Appendix: Limits and scaling of the Lieb functional under a short-wavelength modulation

1. Premises and dimensionless variables

Hartree atomic units are used. N nonrelativistic electrons occupy a periodic cube of side L, with mean density n = N/L³ = 3/(4πr_s³) and Fermi wave number k_F = (3π²n)^(1/3). Each pair repels with energy 1/d, where d is the shortest distance between the two electrons in the periodic cell. A neutralising background counts as an external potential.

The Lieb functional F[ρ] is the infimum of kinetic plus interaction energy over fermionic ensembles with density ρ. Densities are nonnegative and integrate to N, and their distance is measured by ‖·‖₁ + ‖·‖₃, the norm of L¹ ∩ L³. Since the interaction is positive, the Hoffmann-Ostenhof inequality bounds F below by the von Weizsäcker energy:

F[ρ] ≥ T_W[ρ] = (1/2)∫|∇√ρ|² d³r.  (1)

The uniform gas is modulated as

ρ = ng²,  g² = 1 + a sin kx,  k = mk₁,  k₁ = 2π/L,  (2)

with 0 < a < 1 and m a positive integer. Under a dilation, kinetic energy scales as L⁻² and interaction energy as L⁻¹. Because L = (4πN/3)^(1/3) r_s, the ratio F/k₁² depends on four pure numbers: a, m, N and r_s.

The period averages of |sin θ| and |sin θ|³ are 2/π and 4/(3π), so

‖ρ − n‖₁/‖n‖₁ = 2a/π,  ‖ρ − n‖₃/‖n‖₃ = [4/(3π)]^(1/3) a.  (3)

Both distances are independent of k.

2. Small and large amplitude

Inserting (2) into (1) gives T_W = (Nk²/8)⟨a²cos²θ/g²⟩, where θ = kx and the brackets denote a period average. With a²cos²θ = a² − 1 + 2g² − g⁴, ⟨g²⟩ = 1 and ⟨g⁻²⟩ = 1/√(1 − a²),

T_W = (Nk²/8)[1 − √(1 − a²)].  (4)

The two ends of the amplitude range are

T_W = (Na²k²/16)[1 + a²/4 + O(a⁴)]  for a → 0,

T_W = (Nk²/8)[1 − √(2ε) + O(ε^(3/2))]  for ε = 1 − a → 0.

The ratio of (4) to Na²k²/16 is 2/[1 + √(1 − a²)]. It rises from 1 to 2 and passes 11/10 at a = 0.575. Thus T_W stays bounded at fixed k, and its size is set by the product ak.

3. A two-sided bound on F

The map X = x − (a/k)cos kx has dX/dx = g² and takes the periodic cell onto itself. Write R = (X, y, z). The unitary transformation

Ψ(r₁, …, r_N) = g(x₁)⋯g(x_N) Φ(R₁, …, R_N)

pairs the ensembles of density n one to one with those of density ng².

Differentiating with respect to one x coordinate produces g′Φ + g³∂Φ/∂X. In the squared modulus, the first term yields T_W. The cross term, after integration over the other electrons and the ensemble average, is proportional to the gradient of the uniform density and vanishes. The last term is the x part of the kinetic energy of Φ, weighted by g⁴, which lies between (1 − a)² and (1 + a)². The transverse kinetic energy is unchanged.

The map multiplies pair distances by factors between 1 − a and 1 + a, so the interaction energy of Ψ is between 1 − a and 1 + a times that of Φ. All these energies are nonnegative. Taking infima, with F₀ = F[n],

T_W + (1 − a)²F₀ ≤ F[ρ] ≤ T_W + (1 + a)²F₀.  (5)

To bound F₀, take an assumed cell population N = 54, which doubly fills the 27 plane waves whose wave-vector components are 0 or ±k₁. This determinant has kinetic energy T₀ = Nk₁² and a pair density of at most n². Hence

F₀ ≤ B = T₀ + cN²/(2L),

where c = 3 ln(2 + √3) − π/2 is the integral of 1/r over a unit cube centred on the origin. For ΔF = F[ρ] − F₀, equation (5) gives

|ΔF − T_W| ≤ (2a + a²)B.  (6)

The density enters through B/T₀ = 1 + r_s/r_c, with r_c = 8π²/[cN(4πN/3)^(1/3)] = 0.101. For r_s ≪ r_c the bound B scales as r_s⁻², with relative correction r_s/r_c. For r_s ≫ r_c it scales as r_s⁻¹, with relative correction r_c/r_s.

4. Small amplitude and large wave number together

Since T_W ≥ T₀a²m²/16, equation (6) implies

|ΔF/T_W − 1| ≤ 16(2 + a)(1 + r_s/r_c)/(am²).  (7)

At small a, therefore, am² ≫ 32(1 + r_s/r_c) suffices for T_W to dominate ΔF. Let a → 0 along a sequence with m ∝ a^(−p). By (3) the density tends to n for every p, while (4), (6) and (7) give four regimes:

• 0 ≤ p ≤ 1/2: ΔF = O(a).
• 1/2 < p < 1: ΔF vanishes as a^(2−2p), but ΔF divided by the distance (3) diverges.
• p = 1: with ak → λ, ΔF tends to Nλ²/16.
• p > 1: ΔF diverges as a^(2−2p).

In the last three regimes the relative correction to ΔF = T_W is O(a^(2p−1)). Every value from F₀ to +∞ is thus a limit of F along densities converging to n.

By (4), T_W equals T₀ at the amplitude

a* = (4/m)√(1 − 4/m²),  m ≥ 3,  (8)

which is independent of r_s and tends to zero as 4/m.

5. Wave number against the Fermi scale

Let T_s denote F without the interaction. In this section the infinite-volume limit is taken first, at fixed n and k, and the energy is then expanded to second order in a. The static Lindhard response is −(k_F/π²)ℓ(η), with η = k/(2k_F) and

ℓ(η) = 1/2 + [(1 − η²)/(4η)] ln|(1 + η)/(1 − η)|.

The energy cost per volume is the mean square density change, n²a²/2, divided by twice the magnitude of the response. Therefore ΔT_s/N = a²k_F²/(12ℓ). The expansions 1/ℓ = 1 + η²/3 + O(η⁴) and 1/ℓ = 3η² − 3/5 + O(η⁻²) give

ΔT_s/N = a²(k_F²/12 + k²/144 + …)  for k ≪ 2k_F,

ΔT_s/N = a²(k²/16 − k_F²/20 + …)  for k ≫ 2k_F.

The leading cost is independent of k for long waves and equals the small-amplitude T_W for short waves. The two leading terms cross at k_× = 2k_F/√3, which scales as 1/r_s.

6. Discontinuity at every density of finite F

Now let N be arbitrary and ρ any density with finite F, so that T_W[ρ] is finite by (1). Put σ = ρg²/C, where C = (1/N)∫ρg² d³r lies between 1 − a and 1 + a. Then |σ − ρ| ≤ 2aρ/(1 − a), so σ → ρ in both norms as a → 0, uniformly in k.

The triangle inequality applied to ∇(g√ρ) = √ρ∇g + g∇√ρ gives

√(C T_W[σ]) ≥ √(a²k²I_k/[8(1 + a)]) − √((1 + a)T_W[ρ]),  (9)

with I_k = ∫ρ cos²kx d³r. By the Riemann–Lebesgue lemma, I_k → N/2 as k → ∞. For a → 0 and ak → ∞, equations (9) and (1) force F[σ] → ∞. Hence F is unbounded in every neighbourhood of ρ and is continuous at no density where it is finite.

7. Failure of Gateaux differentiability

A Gateaux derivative requires a finite limit of (F[ρ + th] − F[ρ])/t as t → 0 for each fixed direction h. To combine all the short scales in one direction, define

u(x) = Σ_(j≥1) 2^(−j) sin(2^j k₁x).

This function is continuous, with |u| ≤ 1. Each term adds k₁²/2 to the mean square derivative. By Parseval's theorem, u over a full period is therefore outside H¹, the space of square-integrable functions with square-integrable derivative. Removing the first J terms leaves 2^(−J)u(2^J x), whose period fits into any given interval for large J. So u is in H¹ on no interval.

Choose h = ρ(u − ū), with ū = (1/N)∫ρu d³r. For |t| < 1/2, ρ + th is nonnegative and integrates to N. Suppose F[ρ + th] were finite for such a t ≠ 0. By (1), both √ρ and √(ρ + th) would be in H¹, and hence continuous, on almost every line parallel to the x axis. On a closed interval of such a line where ρ > 0, their squared quotient 1 + t(u − ū) would be in H¹, a contradiction.

Thus F[ρ + th] = +∞ for 0 < |t| < 1/2. At no density of finite F is the functional Gateaux differentiable, even among directions that preserve positivity and particle number.

8. Numbers at the sodium density

For the model gas with r_s = 3.93 and N = 54, the density is n = 2.65 × 10²² cm⁻³ and the cell side is L = 12.7 Å. The energy scales are T₀/N = 1.87 eV and B/N = 74.9 eV, and the sufficient condition from (7) reads am² ≫ 1280. The infinite gas of this density has k_F = 0.923 Å⁻¹ and a crossover wavelength 2π/k_× = 5.90 Å.

The table follows the path a = s⁻², m = s³, for which p = 3/2. By (6), ΔF/N differs from the fourth column by at most the fifth.

s | 2a/π | wavelength L/m (Å) | T_W/N (eV) | (2a + a²)B/N (eV)
4 | 0.0398 | 0.198 | 1.88 | 9.66
10 | 0.00637 | 0.0127 | 11.7 | 1.51
20 | 0.00159 | 0.00158 | 46.8 | 0.375
40 | 3.98 × 10⁻⁴ | 1.98 × 10⁻⁴ | 187 | 0.0937

In the last row the density differs from the uniform one by a relative L¹ distance of 3.98 × 10⁻⁴, yet F has risen by at least 187 eV per electron. Along this path the distance falls as s⁻², while ΔF grows asymptotically as T₀s²/16.

The two bounds on ΔF/N from (6) close in on T_W/N and rise with it as the distance 2a/π from the uniform density shrinks. They are drawn along the same path, m = a^(−3/2), with m treated as continuous, r_s = 3.93 and N = 54. The lower bound is positive below a distance of 0.018 and grows without limit as the distance tends to zero.

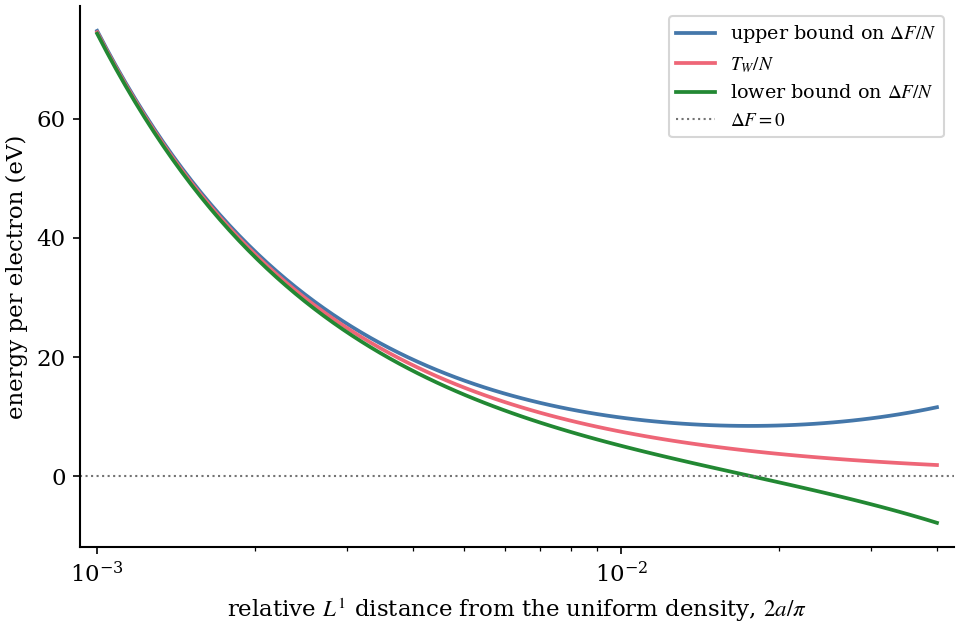

